# Hydration versus hydrogenation in a mixed proton–hole–vacancy conductor

## Statement

**Premises and notation.** The crystal is $\mathrm{BaCo_{0.4}Fe_{0.4}Zr_{0.1}Y_{0.1}O_{3-\delta}}$, treated as a model with three mobile positive defects. Concentrations are counted per formula unit:

- $v=[V_\mathrm{O}^{\bullet\bullet}]$, oxygen vacancies, so that $v=\delta$;
- $n=[\mathrm{OH}_\mathrm{O}^{\bullet}]$, protons bound to lattice oxygen;
- $h=[h^{\bullet}]$, electron holes;
- $o=[\mathrm{O}_\mathrm{O}^{\times}]$, lattice oxygen without a proton.

The gas enters through $w=p_{\mathrm{H_2O}}/p^\circ$ and $x=p_{\mathrm{O_2}}/p^\circ$, with $p^\circ=$ 1 bar. Temperature and cation composition are fixed.

Hydration and oxidation are

$$\mathrm{H_2O}+V_\mathrm{O}^{\bullet\bullet}+\mathrm{O}_\mathrm{O}^{\times}\rightleftharpoons 2\,\mathrm{OH}_\mathrm{O}^{\bullet},\qquad K_w=\frac{n^2}{v\,o\,w},$$

$$V_\mathrm{O}^{\bullet\bullet}+\tfrac12\mathrm{O_2}\rightleftharpoons \mathrm{O}_\mathrm{O}^{\times}+2h^{\bullet},\qquad K_\mathrm{ox}=\frac{o\,h^2}{v\,x^{1/2}}.$$

**Result 1: hydrogenation.** Water can also insert hydrogen at the expense of holes, with release of oxygen gas:

$$\mathrm{H_2O}+2\,\mathrm{O}_\mathrm{O}^{\times}+2h^{\bullet}\rightleftharpoons 2\,\mathrm{OH}_\mathrm{O}^{\bullet}+\tfrac12\mathrm{O_2},\qquad K=\frac{K_w}{K_\mathrm{ox}}=\frac{n^2x^{1/2}}{o^2h^2w}.\tag{1}$$

**Result 2: differential uptake.** Let $p_{\mathrm{H_2O}}$ change at fixed $p_{\mathrm{O_2}}$. The number of vacancies filled per proton gained is

$$s\equiv-\left(\frac{\partial v}{\partial n}\right)_{x}=\frac{v(2o+h)}{4ov+(o+v)h}\;\longrightarrow\;\frac{2v}{4v+h}\quad(o\gg v,h).\tag{2}$$

The mass gained per mole of hydrogen is

$$m=M_\mathrm{H}+sM_\mathrm{O}.\tag{3}$$

For $o\gg v,h$ there are two limits:

- $h\ll4v$: $s\to\tfrac12$ and $m\to$ 9.01 g per mol H. The uptake is acid–base: the crystal gains water.
- $h\gg4v$: $s\to0$ and $m\to$ 1.01 g per mol H. The uptake is redox: the crystal gains hydrogen.

**Result 3: fully hydrated electrolyte.** Let $A$ be the net acceptor content. When protons compensate nearly all acceptors, $n\simeq A$ with $v,h\ll A$ and $v,h\ll 3-A$,

$$h=\frac{A}{3-A}\,K^{-1/2}\,x^{1/4}w^{-1/2}\;\propto\;p_{\mathrm{O_2}}^{1/4}\,p_{\mathrm{H_2O}}^{-1/2}.\tag{4}$$

## Conservation laws shared by both proofs

Each formula unit has three oxygen sites, and each site is in one of three states:

$$v+n+o=3.\tag{5}$$

The charge reference assigns formal charges $2+$ to Ba, $4+$ to Zr and $3+$ to Y, Co and Fe. A hole is one electron missing from this reference, wherever it resides. Relative to a $4+$ ion on the B site, each Y, Co and Fe ion carries one negative effective charge. Hence

$$A=[\mathrm{Y}]+[\mathrm{Co}]+[\mathrm{Fe}]= \text{0.900}.$$

The cations, holes and protons carry the charge $6-A+h+n$, and the $3-v$ oxide ions carry $-2(3-v)$. Their sum vanishes when

$$2v+n+h=A.\tag{6}$$

The crystal contains $n$ hydrogen atoms and $o+n=3-v$ oxygen atoms per formula unit. Its molar mass therefore changes by $M_\mathrm{H}\,dn-M_\mathrm{O}\,dv$. Division by $dn$ gives equation (3).

## First derivation: mass action and reaction extents

**The combined reaction.** Subtract the oxidation reaction from the hydration reaction. The vacancy cancels. Oxidation has $\mathrm{O}_\mathrm{O}^{\times}$ and $2h^{\bullet}$ as products, so after subtraction they stand on the left, where they join the $\mathrm{O}_\mathrm{O}^{\times}$ already required by hydration. This gives two lattice oxygens on the left of reaction (1). The atoms balance, with two H and three O on each side, and so does the charge, $+2$ on each side.

Subtracting reactions divides their constants:

$$\frac{K_w}{K_\mathrm{ox}}=\frac{n^2}{v\,o\,w}\cdot\frac{v\,x^{1/2}}{o\,h^2}=\frac{n^2x^{1/2}}{o^2h^2w}.$$

This is Result 1.

**The differential uptake.** Conservation laws (5) and (6) give

$$do=-dv-dn,\qquad dh=-2\,dv-dn.$$

At fixed temperature and fixed $x$, the oxidation law requires

$$\frac{do}{o}+\frac{2\,dh}{h}-\frac{dv}{v}=0.$$

Insert $do$ and $dh$:

$$-\left(\frac1o+\frac4h+\frac1v\right)dv=\left(\frac1o+\frac2h\right)dn.$$

Therefore

$$s=-\frac{dv}{dn}=\frac{\dfrac1o+\dfrac2h}{\dfrac1o+\dfrac4h+\dfrac1v}.\tag{7}$$

Multiplying numerator and denominator by $o\,v\,h$ gives the first form of equation (2). When $o\gg v,h$, the terms without a factor $o$ drop out, and the second form follows.

The factor 4 in the threshold has a direct origin. One vacancy carries two charges, so $dh$ contains $2\,dv$. Two holes appear in the oxidation law, so this contribution is doubled.

**The two reaction shares.** Take hydration and hydrogenation as the two independent reactions, with extents $\xi_1$ and $\xi_2$. Then

$$dn=2\,d\xi_1+2\,d\xi_2,\qquad dv=-d\xi_1.$$

The share of the added hydrogen that enters by hydration is

$$f=\frac{2\,d\xi_1}{dn}=2s\;\longrightarrow\;\frac{4v}{4v+h}\quad(o\gg v,h).\tag{8}$$

The redox share is $1-f$, which tends to $h/(4v+h)$. The two shares are equal at $h=4v$. There $s=\tfrac14$, and equation (3) gives 5.01 g per mol H. This proves Result 2.

**The hydrated limit.** Solve the mass-action law in (1) for the holes:

$$h=\frac no\,K^{-1/2}x^{1/4}w^{-1/2}.\tag{9}$$

If $v,h\ll A$, equation (6) gives $n\simeq A$. Equations (5) and (6) together give $o=3-A+v+h$, which tends to $3-A$ when $v,h\ll3-A$. The ratio $n/o$ is then the constant $A/(3-A)$, and equation (9) becomes Result 3.

## Second derivation: site statistics and the Fermi level

This route starts from the free energies of single defects. It doesn't use the two reaction constants. The conservation laws (5) and (6) enter as constraints.

**Site weights.** Let $E_F$ be the Fermi level measured from the valence-band edge, $T$ the temperature and $\lambda=e^{-E_F/k_BT}$. Let $\mu_\mathrm{O}$ and $\mu_\mathrm{H}$ be the chemical potentials of atomic oxygen and hydrogen set by the gas.

Making a doubly charged vacancy sends one oxygen atom to the gas and two electrons to the Fermi level. It costs $g_V+\mu_\mathrm{O}+2E_F$. Making a proton defect takes one hydrogen atom from the gas and gives one electron to the Fermi level. It costs $g_H-\mu_\mathrm{H}+E_F$. The constants $g_V$ and $g_H$ include the vibrational free energies.

For independent sites, the ratio of two occupations is the ratio of their Boltzmann weights:

$$\frac vo=e^{-(g_V+\mu_\mathrm{O}+2E_F)/k_BT},\qquad \frac no=e^{-(g_H-\mu_\mathrm{H}+E_F)/k_BT}.$$

Non-degenerate holes obey $h=N_v\lambda$, where $N_v$ is the effective number of valence states per formula unit.

Equilibrium with an ideal gas gives $\mu_\mathrm{O}=\tfrac12\mu_{\mathrm{O_2}}$ and $\mu_\mathrm{H}=\tfrac12(\mu_{\mathrm{H_2O}}-\mu_\mathrm{O})$. Up to constants at fixed temperature,

$$\frac{\mu_\mathrm{O}}{k_BT}=\tfrac12\ln x,\qquad \frac{\mu_\mathrm{H}}{k_BT}=\eta\equiv\tfrac12\ln w-\tfrac14\ln x.$$

Collect the constants in $a_0$ and $b_0$:

$$\frac vo=a_0x^{-1/2}\lambda^2,\qquad \frac no=b_0e^{\eta}\lambda,\qquad h=N_v\lambda.\tag{10}$$

**The combined reaction.** Eliminating $\lambda$ between the last two relations of (10) gives

$$\frac{n^2x^{1/2}}{o^2h^2w}=\left(\frac{b_0}{N_v}\right)^2.$$

This is the mass-action law of reaction (1), with $K=(b_0/N_v)^2$. Relations (10) also give $n^2/(vow)=b_0^2/a_0$ and $oh^2/(vx^{1/2})=N_v^2/a_0$. These are $K_w$ and $K_\mathrm{ox}$, and their quotient is $K$. Result 1 follows.

**The response to humidity.** Fix $x$ and change $\eta$ by $d\eta=\tfrac12\,d\ln w$. Let $dy=d\ln\lambda$ be the resulting shift of the Fermi level in units of $-k_BT$. From (10),

$$d\ln v=d\ln o+2\,dy,\qquad d\ln n=d\ln o+dy+d\eta.$$

The site balance $dv+dn+do=0$ then gives

$$3\,d\ln o=-(2v+n)\,dy-n\,d\eta.$$

Use this expression, and replace 3 by $v+n+o$ in the coefficients:

$$3\,dv=v\left[(2o+n)\,dy-n\,d\eta\right],$$

$$3\,dn=n\left[(o-v)\,dy+(o+v)\,d\eta\right],\qquad dh=h\,dy.$$

Neutrality requires $2\,dv+dn+dh=0$. This fixes the shift of the Fermi level:

$$\frac{dy}{d\eta}=-\frac{n(o-v)}{D},\qquad D=3h+4ov+on+vn.\tag{11}$$

Substitute (11) into $dv$ and $dn$. In the first case the bracket that arises is

$$(2o+n)(o-v)+D=2o(o+v+n)+3h=3(2o+h).$$

In the second case it is

$$(o+v)D-n(o-v)^2=3\left[4ov+(o+v)h\right].$$

The responses are therefore

$$\frac{dv}{d\eta}=-\frac{vn(2o+h)}{D},\qquad \frac{dn}{d\eta}=\frac{n\left[4ov+(o+v)h\right]}{D}.\tag{12}$$

The second response is positive, so a rise of $w$ at fixed $x$ raises the proton content. The common factor $n/D$ cancels in $-dv/dn$, which leaves equation (2). With the mass balance (3), Result 2 follows.

**The hydrated limit.** When $n\simeq A$ and $o\simeq3-A$, the second relation of (10) fixes the Fermi level:

$$\lambda=\frac{A}{(3-A)\,b_0}\,e^{-\eta}=\frac{A}{(3-A)\,b_0}\,x^{1/4}w^{-1/2}.$$

Multiplication by $N_v$, with $N_v/b_0=K^{-1/2}$, gives Result 3. The hole concentration follows the gas because the proton-controlled Fermi level does.

## Numerical model of the composition

Set $p_{\mathrm{O_2}}=$ 0.2 bar and $p_{\mathrm{H_2O}}=$ 0.02 bar, and take an assumed $K_w=$ 1000. Three assumed values of $K_\mathrm{ox}$, namely 10⁻⁴, 1 and 1000, define three model crystals with the same $A$. The numbers below belong to these models.

With $z=n/o$, the hydration law gives $v/o=z^2/(K_ww)$, and equation (9) gives $h=z\,x^{1/4}(Kw)^{-1/2}$. The site balance and neutrality then leave one equation for $z$:

$$\frac{3\left[z+2z^2/(K_ww)\right]}{1+z+z^2/(K_ww)}+\frac{z\,x^{1/4}}{(Kw)^{1/2}}=A.\tag{13}$$

The left side increases with $z$ from zero. For the first term, the logarithmic derivative is the variance of the site charge divided by its mean, and the second term is linear. There is thus one positive root.

| $K_\mathrm{ox}$ | $v$ | $n$ | $h$ | $h/(4v)$ | $f=2s$ | $m$ (g per mol H) |
|---|---|---|---|---|---|---|
| 10⁻⁴ | 0.0176 | 0.864 | 6.10 × 10⁻⁴ | 0.00865 | 0.991 | 8.94 |
| 1 | 0.0152 | 0.813 | 0.0560 | 0.919 | 0.526 | 5.22 |
| 1000 | 0.00196 | 0.324 | 0.572 | 73.0 | 0.0149 | 1.13 |

The columns $f$ and $m$ use the full form of equation (2). The first model satisfies $h\ll4v$ and takes up water. The last satisfies $h\gg4v$ and takes up hydrogen while releasing oxygen gas.

Inserting the solution of equation (13) into equations (2) and (3) gives the mass gained per mole of hydrogen, plotted here against $K_\mathrm{ox}$ at fixed $K_w=$ 1000, $p_{\mathrm{O_2}}=$ 0.2 bar and $p_{\mathrm{H_2O}}=$ 0.02 bar. As $K_\mathrm{ox}$ rises, the curve passes smoothly from the acid–base limit, 9.01 g per mol H, towards the redox limit, 1.01 g per mol H.

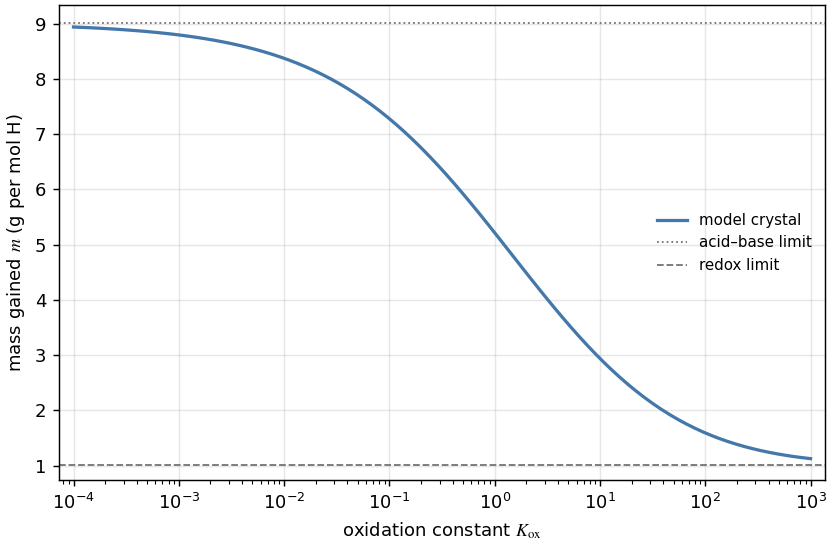

For the hydrated limit, take a fourth model with assumed constants $K_w=$ 10⁸ and $K_\mathrm{ox}=$ 1. Equation (13) gives $h=$ 2.03 × 10⁻⁴, and equation (4) gives 2.03 × 10⁻⁴. Raising $p_{\mathrm{O_2}}$ by a factor of 16 at fixed $p_{\mathrm{H_2O}}$ multiplies the solved $h$ by 2.00. Raising $p_{\mathrm{H_2O}}$ by a factor of 4 at fixed $p_{\mathrm{O_2}}$ multiplies it by 0.500. These are the factors 2 and $\tfrac12$ of equation (4), to the printed accuracy of the model solution.

## What each route assumes

**Both routes** assume:

- equilibrium with an ideal gas at fixed temperature;
- a fixed cation composition and a single phase;
- three states per oxygen site, with hydrogen present as $\mathrm{OH}_\mathrm{O}^{\bullet}$;
- neutrality among vacancies, protons, holes and fixed acceptors, without further charged defects;
- for the differential uptake, a change of $p_{\mathrm{H_2O}}$ at fixed $p_{\mathrm{O_2}}$.

**The first route** takes the two mass-action laws as premises, with constants that don't depend on composition. The uptake ratio (2) needs the oxidation law and the conservation laws. It doesn't need the hydration law, because the ratio is taken along a path of fixed oxygen activity.

**The second route** takes independent oxygen sites, composition-independent free energies $g_V$ and $g_H$, a fixed band edge and non-degenerate holes. From these it derives the mass-action laws. It also yields the separate responses (12), whose ratio is the uptake ratio.

**Localised holes** change one premise in either route. Suppose that holes singly occupy $N$ equivalent sites per formula unit. Their activity is then proportional to $h/(N-h)$ in place of $h$, and

$$d\ln\frac{h}{N-h}=\frac{dh}{h(1-h/N)}.$$

In equation (7), and hence in (2), $h$ is replaced by $\tilde h=h(1-h/N)$. For $o\gg v,\tilde h$ the crossover lies at $\tilde h=4v$. In the hydrated limit, $h/(N-h)$ varies as $p_{\mathrm{O_2}}^{1/4}p_{\mathrm{H_2O}}^{-1/2}$, and $h$ itself does so when $h\ll N$.